Fluence exponent when one-trap and two-trap leakage paths compete

Conventions. F is the charge injected per unit area during stress. N is the number of traps generated per unit area, and it follows N = K F^a with constants K > 0 and a > 0. J is the excess leakage current density: the leakage after stress minus the leakage before stress, both read at the same fixed voltage. The local slope is m = d ln J/d ln F, where each logarithm is taken of the quantity divided by a fixed unit.

Problem 1. Where the linear and quadratic terms come from

Generated traps in one dielectric layer are placed independently and uniformly over the area. Each trap opens a one-trap path with mean current i₁. Each pair of traps with lateral separation ρ opens a two-trap path with current i₂ exp(−ρ²/λ²). The currents of all paths add, and i₁, i₂ and λ do not change during stress. Find the mean J as a function of N.

Solution. Take an area S. The number of traps in it is Poisson distributed with mean NS, so the one-trap paths carry a mean current i₁NS.

For a Poisson number n with mean μ, the mean number of pairs is ⟨n(n − 1)/2⟩ = μ²/2. Here that is N²S²/2. For S large against λ², the separation vector of a pair is spread uniformly with density 1/S over the region where the exponential contributes. The mean current of a pair is therefore

(i₂/S) ∫₀^∞ 2πρ exp(−ρ²/λ²) dρ = πλ² i₂/S.

Multiplying by the number of pairs and dividing the total current by S gives

J = A N + B N², with A = i₁ and B = πλ² i₂/2.

The factor 1/2 in B counts each pair once.

Problem 2. The local slope

Let J = A N + B N² with A > 0 and B > 0 independent of F. Express the local slope through the share s of the current that flows through two-trap paths, and find its range.

Solution. The two-trap share is

s = B N²/(A N + B N²) = B N/(A + B N).

By the chain rule, m = (d ln J/d ln N)(d ln N/d ln F). The second factor is a. The first is

d ln J/d ln N = (A N + 2B N²)/(A N + B N²) = 1 + s.

Hence

m = a(1 + s).

The share rises steadily with N, from 0 as N → 0 towards 1 as N → ∞. The slope therefore rises from a towards 2a. At N = A/B the two currents are equal, s = 1/2 and m = 3a/2.

Read backwards, the relation gives s = m/a − 1. If a is known from a separate determination of N(F), the measured slope of J yields the two-trap share without knowledge of A or B.

Problem 3. How wide the transition is in fluence

Let F× be the fluence at which N = A/B.
(a) Write s as a function of F/F×.
(b) Find the fluence ratio over which s rises from p to 1 − p, where 0 < p < 1/2. Evaluate it for p = 0.1 and an assumed exponent a = 0.5.
(c) Find the slope of the straight line through two points of a log-log plot of J against F.

Solution. (a) Define u = B N/A. Since N is proportional to F^a and u = 1 at F×, u = (F/F×)^a. Then

s = u/(1 + u) = 1/[1 + (F×/F)^a].

(b) From u = s/(1 − s), the end values of u are p/(1 − p) and (1 − p)/p. Their ratio is [(1 − p)/p]², so the fluence ratio is

F₂/F₁ = [(1 − p)/p]^(2/a).

For the assumed exponent this is 3.82 decades of fluence. A smaller a widens the transition, because the number of decades is proportional to 1/a.

(c) The two-point slope is the average of m over ln F. With a d ln F = d ln u, the integral of a s over ln F becomes ∫ du/(1 + u), so

m₁₂ = a + ln[(1 + u₂)/(1 + u₁)]/ln(F₂/F₁).

If the two fluences lie at equal logarithmic distances from F×, then u₁ = 1/u₂ and (1 + u₂)/(1 + u₁) = u₂. Also ln u₂ = (a/2) ln(F₂/F₁). The two-point slope is then 3a/2 for any width of the interval. An apparent power law with exponent 3a/2 can thus come from two competing paths, with no third path involved.

Problem 4. One trap in each layer of a stack

A gate stack consists of an SiO₂ interlayer and a high-k layer. In this model a path needs one trap in each layer. The interlayer has no traps before stress and N traps per unit area after it. The high-k layer has M traps per unit area before stress and gains G during stress. Traps in the two layers are placed independently and uniformly, and all high-k traps are alike. A pair with lateral separation ρ carries i₀ exp(−ρ²/λ²), pair currents add, and all other leakage is unchanged by stress.
(a) Find J and the local slope for N ∝ F^a and G ∝ F^b, with b > 0.
(b) Identify A, B and s when G = rN with constant r > 0.

Solution. (a) An interlayer trap faces M + G high-k traps per unit area. Integration over ρ, as in Problem 1, gives it a mean current πλ² i₀(M + G). Therefore

J = πλ² i₀ N(M + G).

No factor 1/2 appears, because the two members of a pair belong to different layers and each pair is counted once already. The pair current is zero before stress, so this is the whole excess leakage. Differentiating ln J = constant + ln N + ln(M + G) gives

m = a + b s, with s = G/(M + G).

(b) For G = rN the exponents are equal, b = a, and

J = A N + B N², with A = πλ² i₀ M and B = πλ² i₀ r.

The slope is again m = a(1 + s). The linear term now counts paths with one generated trap, in the interlayer, and one high-k trap that existed before stress. The quadratic term counts paths in which both traps were generated. The share s equals the generated fraction of all high-k traps.

Equal currents occur at N = M/r, that is, when generation has doubled the high-k trap density. If M = 0, the linear term vanishes and the slope is 2a at every fluence.

Problem 5. Slope and projected lifetime of the stack

Use the stack of Problem 4(b) with these assumed model parameters:

a = 0.5
r = 2
M = 2 × 10¹¹ cm⁻²
N = N₀ = 2 × 10¹⁰ cm⁻² at F₀ = 0.1 C/cm²

(a) Find F× and the local slope at 0.1, 1 and 10 C/cm².
(b) The leakage limit is 20 times the J at F₀. Find the fluence at which J reaches it, and compare with a straight log-log extrapolation along the tangent at F₀.

Solution. (a) Setting N₀(F×/F₀)^a = M/r gives

F× = F₀[M/(rN₀)]^(1/a) = 2.50 C/cm².

With N = N₀(F/F₀)^a and s = rN/(M + rN):

F = 0.1 C/cm²: s = 0.167, m = 0.583
F = 1 C/cm²: s = 0.387, m = 0.694
F = 10 C/cm²: s = 0.667, m = 0.833

The exponent a of trap generation is the same in all three lines. The slope changes because generated traps make up a growing fraction of the high-k traps.

(b) Let g be the allowed ratio J/J(F₀). The common factor πλ² i₀ cancels, and the trap density N_L at the limit obeys

N_L(M + rN_L) = g N₀(M + rN₀).

The positive root is

N_L = {−M + √[M² + 4rgN₀(M + rN₀)]}/(2r) = 1.75 × 10¹¹ cm⁻².

The fluence at the limit is

F_L = F₀(N_L/N₀)^(1/a) = 7.63 C/cm².

The tangent at F₀ has slope m₀ = a(1 + s₀), where s₀ is the share at F₀. It predicts

F_T = F₀ g^(1/m₀) = 17.0 C/cm²,

which is 2.23 times the model's F_L.

The direction of this error follows from Problem 2. Beyond F₀ the local slope exceeds m₀, so J lies above the tangent and reaches any limit with g > 1 at a smaller fluence. A line of slope 2a through the same starting point errs the other way, because the local slope stays below 2a. It gives F₀ g^(1/(2a)) = 2 C/cm². The two lines therefore bracket the fluence at the limit.

The comparison in part (b) of the model with the two straight extrapolations is plotted as J/J(F₀) against F, with a = 0.5, r = 2, M = 2 × 10¹¹ cm⁻² and N₀ = 2 × 10¹⁰ cm⁻² at F₀ = 0.1 C/cm². All three curves start from the same point, and the model then runs between the two lines, bending upwards away from the tangent. At the limit J/J(F₀) = 20, the line of slope 2a crosses first, then the model, and the tangent last.

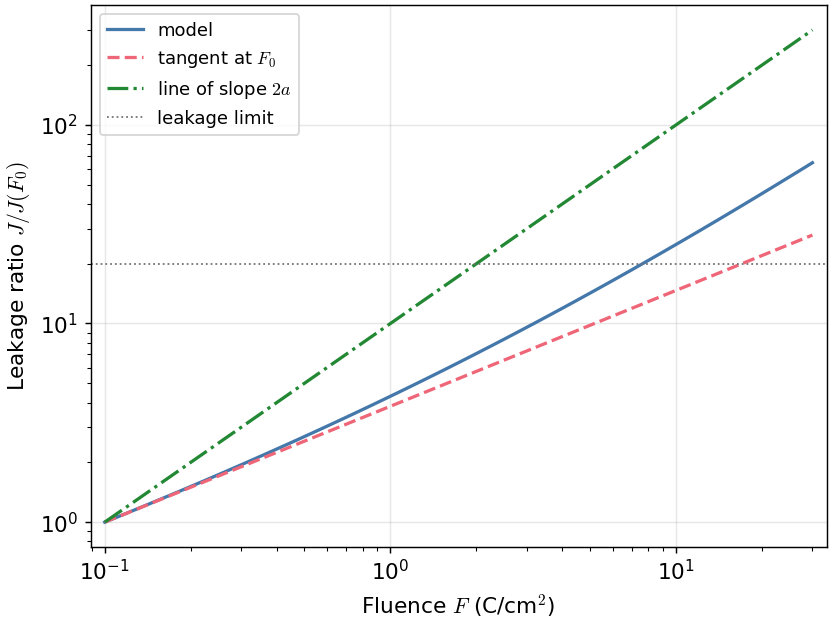

At constant injected current density, fluence is proportional to stress time. The projected lifetimes then have the same ratios as the fluences, and the tangent overstates the lifetime by the factor F_T/F_L.